# The five stations of one electron

A spin-up electron starts at rest at station 1 and is pushed by a constant force along the grey diagonal. It lives in the lower band of a model altermagnet: a square lattice with opposite moments on its two sublattices and round, invented parameters. Nothing scatters it. Panel (a) shows its journey in wavevector $\mathbf k$ ($a$ is the lattice constant), and panel (b) its journey in space.

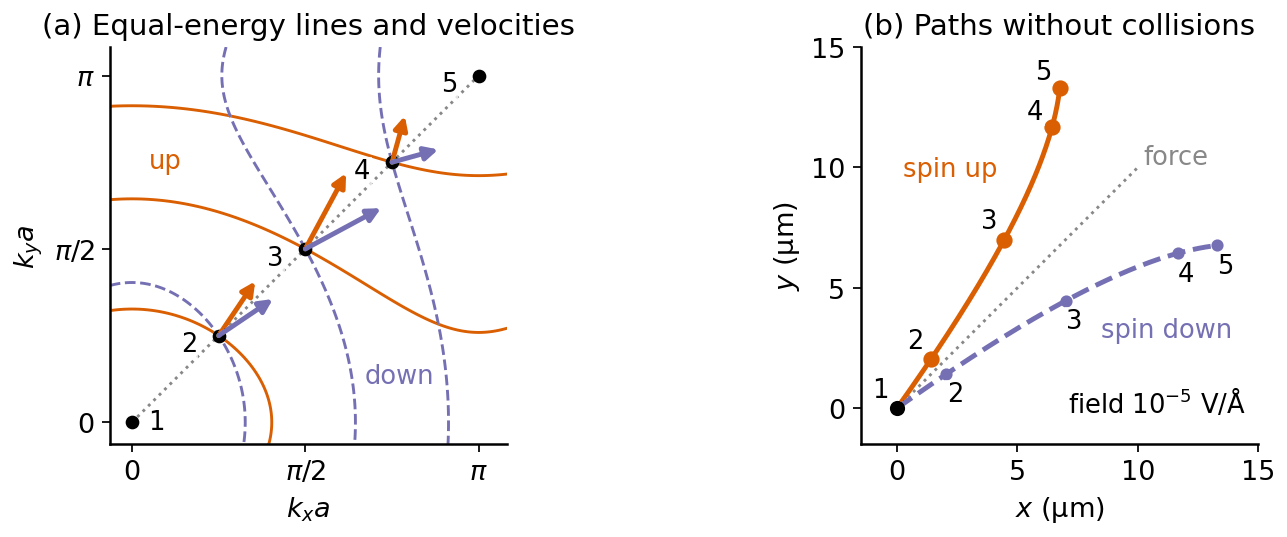

**Your task.** Using the solid orange track in (b), order the four legs 1–2, 2–3, 3–4 and 4–5 from fastest to slowest on average. Then name what station 5 is: a point the electron passes at speed, a final resting place, or a turning point.

## Line of reasoning

**The clock.** A constant force $\mathbf F$ gives $\hbar\,d\mathbf k/dt=\mathbf F$. The black dots in (a) are evenly spaced, so every leg takes the same time. Length in (b) therefore ranks average speed directly:

2–3, then 3–4, then 1–2, then 4–5.

The orange arrows in (a) agree: the longest one sits at station 3. Beyond it the force still pushes forward, yet the electron slows down.

**The bend.** Velocity is the gradient of the energy, divided by $\hbar$, so each arrow stands at right angles to the equal-energy line of its own colour. Follow the orange lines where they cross the diagonal at 2, 3 and 4. They cross at an ever flatter slope, and the velocity swings towards $y$ although the force never turns.

**Station 5.** No arrow starts there. The band energy is even in $\mathbf k$ and repeats from zone to zone, so it is also symmetric about this corner. The velocity is zero at the corner and has the opposite sign at equal distances on either side. The force keeps moving $\mathbf k$ onward, so the electron runs back along the same curve to station 1. Station 5 is a **turning point**.

The spin-down electron does the same on the mirror-image track. The two spins separate, reach their greatest distance at 5, and meet again at the start.

**What the turning point measures.** Read $x$ and $y$ at the orange 5. The distance travelled along the force is $(x+y)/\sqrt2$, about 14 µm. The field of $10^{-5}$ V/Å exerts a force of 0.1 eV/µm, so the electron has gained about 1.4 eV. That is the energy difference between the zone centre and the zone corner, obtained from a track in real space. The blue 5 gives the same value, since its coordinates are merely exchanged.

**How long it takes.** With $a=4$ Å, one leg lasts

$$\frac{\hbar}{F}\,\frac{\sqrt2\,\pi}{4a}\approx 18\ \text{ps}.$$

In a metal near room temperature, collisions typically come after some 10 fs. An electron there would be scattered more than a thousand times before reaching station 2.